\section{Response of the activity-gradient test: carbon in Ti/SiC reaction layers}

\subsection*{The test}

Consider planar layers at uniform temperature and pressure, with $x$ running from SiC to Ti. Assume local equilibrium, so that chemical potentials are continuous at interfaces, and vanishing cross terms, so that the flux of element $i$ is $J_i=-L_i\,d\mu_i/dx$ with $L_i>0$. If $J_i>0$ throughout the reaction zone, then for $x_b>x_a$
\begin{equation}
\mu_i(x_b)-\mu_i(x_a)=-\int_{x_a}^{x_b}\frac{J_i}{L_i}\,dx<0 .
\label{eq:fall}
\end{equation}
A layer order that needs a rise in $\mu_i$ is therefore excluded, even if every neighbouring pair has a tie line. We take $J_{\mathrm C}>0$: carbon flows from SiC toward Ti through every layer.

\subsection*{Model and reference case}

The model contains eight solids of fixed composition: Ti, Si, graphite, SiC, TiC, $D=\mathrm{TiSi_2}$, $S=\mathrm{Ti_5Si_3}$ and $M=\mathrm{Ti_3SiC_2}$. The pure elements define the zeros of potential, so the carbon activity is $\exp(\mu_{\mathrm C}/RT)$. At $T=1300$~K the assumed Gibbs energies of formation, in kJ per mole of formula units, are $g_{\mathrm{SiC}}=-70$, $g_{\mathrm{TiC}}=-160$, $g_D=-140$, $g_S=-600$ and $g_M=-480$. Each compound has an assumed constant formation entropy $-\sigma$ per mole of atoms, with $\sigma=5$~J/(mol\,K). All results belong to this model.

A phase $p$ with $\nu_{pi}$ atoms of element $i$ per formula unit imposes
\begin{equation}
\sum_i\nu_{pi}\mu_i\le g_p ,
\label{eq:phase}
\end{equation}
with equality where it is present. Two phases have a tie line if their equalities are compatible with all the other inequalities. The order to be tested is
\begin{equation}
\mathrm{SiC}\,|\,\mathrm{Si}\,|\,D\,|\,M\,|\,\mathrm{TiC}\,|\,\mathrm{Ti}.
\label{eq:order}
\end{equation}
At $D|M$ the two equalities give $\mu_{\mathrm{Ti}}=(2g_M-g_D-4\mu_{\mathrm C})/5$ and $\mu_{\mathrm{Si}}=(3g_D-g_M+2\mu_{\mathrm C})/5$. The inequality for $S$, $5\mu_{\mathrm{Ti}}+3\mu_{\mathrm{Si}}\le g_S$, then sets a floor:
\begin{equation}
\mu_{\mathrm C}\ge\mu^*=\frac{7g_M+4g_D-5g_S}{14}.
\label{eq:floor}
\end{equation}
Below it the contact is unstable against $7M+4D\to5S+14\,\mathrm C$. Applying Eq.~\eqref{eq:phase} to each interface gives the following ranges, in kJ/mol.

\begin{center}
\begin{tabular}{lll}
\hline
Interface & Lowest $\mu_{\mathrm C}$ & Highest $\mu_{\mathrm C}$\\
\hline
SiC$|$Si & $g_{\mathrm{SiC}}=-70$ & the same\\
Si$|D$ & unbounded & $g_{\mathrm{SiC}}=-70$\\
$D|M$ & $\mu^*=-65.7$ & $(5g_{\mathrm{SiC}}+g_M-3g_D)/7=-58.6$\\
$M|$TiC & $(3g_M-4g_{\mathrm{TiC}}-g_S)/2=-100.0$ & $(g_{\mathrm{SiC}}-g_M+3g_{\mathrm{TiC}})/2=-35.0$\\
TiC$|$Ti & $g_{\mathrm{TiC}}=-160$ & the same\\
\hline
\end{tabular}
\end{center}

All five tie lines exist. Between SiC$|$Si and $D|M$, however, the carbon potential must change by at least
\begin{equation}
\Delta=\mu^*-g_{\mathrm{SiC}}=\frac{7g_M+4g_D-5g_S}{14}-g_{\mathrm{SiC}} .
\label{eq:gap}
\end{equation}
Equation~\eqref{eq:fall} excludes the order for $\Delta\ge0$. Here $\Delta=4.29$~kJ/mol: the activity would have to rise by at least the factor $r=\exp(\Delta/RT)=1.49$, and the order is excluded.

\subsection*{Question}

How does $\Delta$ respond if one Gibbs energy is shifted by $\varepsilon=10$~kJ/mol, if the temperature is raised by $\delta T=200$~K, or if carbon is made more mobile? Which change lifts the exclusion?

\subsection*{Prediction by reasoning}

(a) Less stable SiC supplies carbon at a higher potential and leaves the floor unchanged, so $\Delta$ falls by $\varepsilon$.

(b) More stable $M$ retains carbon down to a lower potential. At the floor, $D$ and $S$ fix $\mu_{\mathrm{Ti}}$ and $\mu_{\mathrm{Si}}$, so the two carbon atoms of $M$ share the shift and $\Delta$ falls by $\varepsilon/2$.

(c) More stable $S$ favours the decomposition of the $D|M$ contact, which produces five $S$ per fourteen carbon atoms. Thus $\Delta$ rises by $5\varepsilon/14$, although $S$ is absent from the stack.

(d) More stable $D$ opposes that decomposition, which consumes four $D$, so $\Delta$ falls by $2\varepsilon/7$.

(e) TiC determines neither the source potential nor the floor, so stabilising it leaves $\Delta$ unchanged.

(f) By Eq.~\eqref{eq:gap}, $14\Delta$ is the Gibbs energy of
\begin{equation}
5S+14\,\mathrm{SiC}\to7M+4D+14\,\mathrm{Si}.
\end{equation}
Per carbon atom, one atom passes from a compound into an element. The reaction entropy is therefore $+\sigma$ per mole of carbon, and heating lowers $\Delta$ by $\sigma\,\delta T$.

(g) Raising $L_{\mathrm C}$ in any layer changes neither $\Delta$ nor the sign of the integral in Eq.~\eqref{eq:fall}, so the exclusion stands.

\subsection*{Calculation}

For changes (a) to (f), solving Eq.~\eqref{eq:phase} again shows that all five tie lines survive and that $S$ still sets the floor. Equation~\eqref{eq:gap} therefore applies and gives the following values, with energies in kJ/mol.

\begin{center}
\begin{tabular}{lrrrl}
\hline
Change & Shift of $\Delta$ & $\Delta$ & $r$ & Carbon test\\
\hline
(a) $g_{\mathrm{SiC}}+\varepsilon$ & $-10.00$ & $-5.71$ & 0.59 & passed\\
(b) $g_M-\varepsilon$ & $-5.00$ & $-0.71$ & 0.94 & passed\\
(c) $g_S-\varepsilon$ & $+3.57$ & $7.86$ & 2.07 & failed\\
(d) $g_D-\varepsilon$ & $-2.86$ & $1.43$ & 1.14 & failed\\
(e) $g_{\mathrm{TiC}}-\varepsilon$ & $0$ & $4.29$ & 1.49 & failed\\
(f) $T+\delta T$ & $-1.00$ & $3.29$ & 1.30 & failed\\
\hline
\end{tabular}
\end{center}

The shifts agree with the predictions. In (a) and (b), $g_{\mathrm{SiC}}$, $\mu^*$, the lower limit at $M|$TiC and $g_{\mathrm{TiC}}$ form a decreasing sequence, so a falling carbon potential can be assigned to the whole stack. The exclusion is lifted once $g_{\mathrm{SiC}}$ rises by more than 4.29~kJ/mol or $g_M$ falls by more than 8.57~kJ/mol. The verdict on the order~\eqref{eq:order} thus reverses while each of its tie lines persists.

The least required change $\Delta$ of the carbon potential is plotted against the shift $\varepsilon$ for changes (a) to (e), at $T=1300$~K and with the other Gibbs energies at their reference values. Up to $\varepsilon=10$~kJ/mol, only the lines for less stable SiC and more stable $M$ cross zero and lift the exclusion, at 4.29 and 8.57~kJ/mol respectively. Stabilising $D$ lowers $\Delta$ too slowly to reach zero in this range, stabilising TiC has no effect, and stabilising $S$ raises $\Delta$.

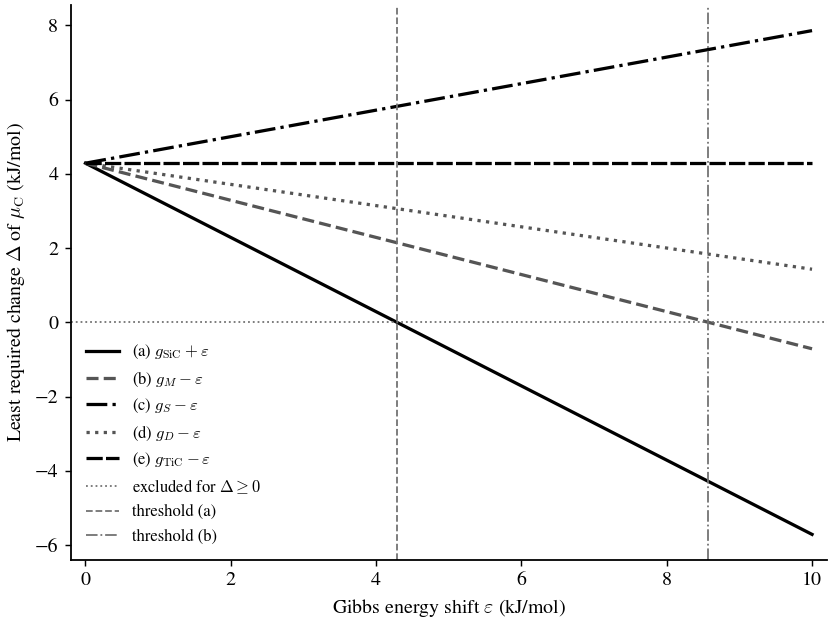

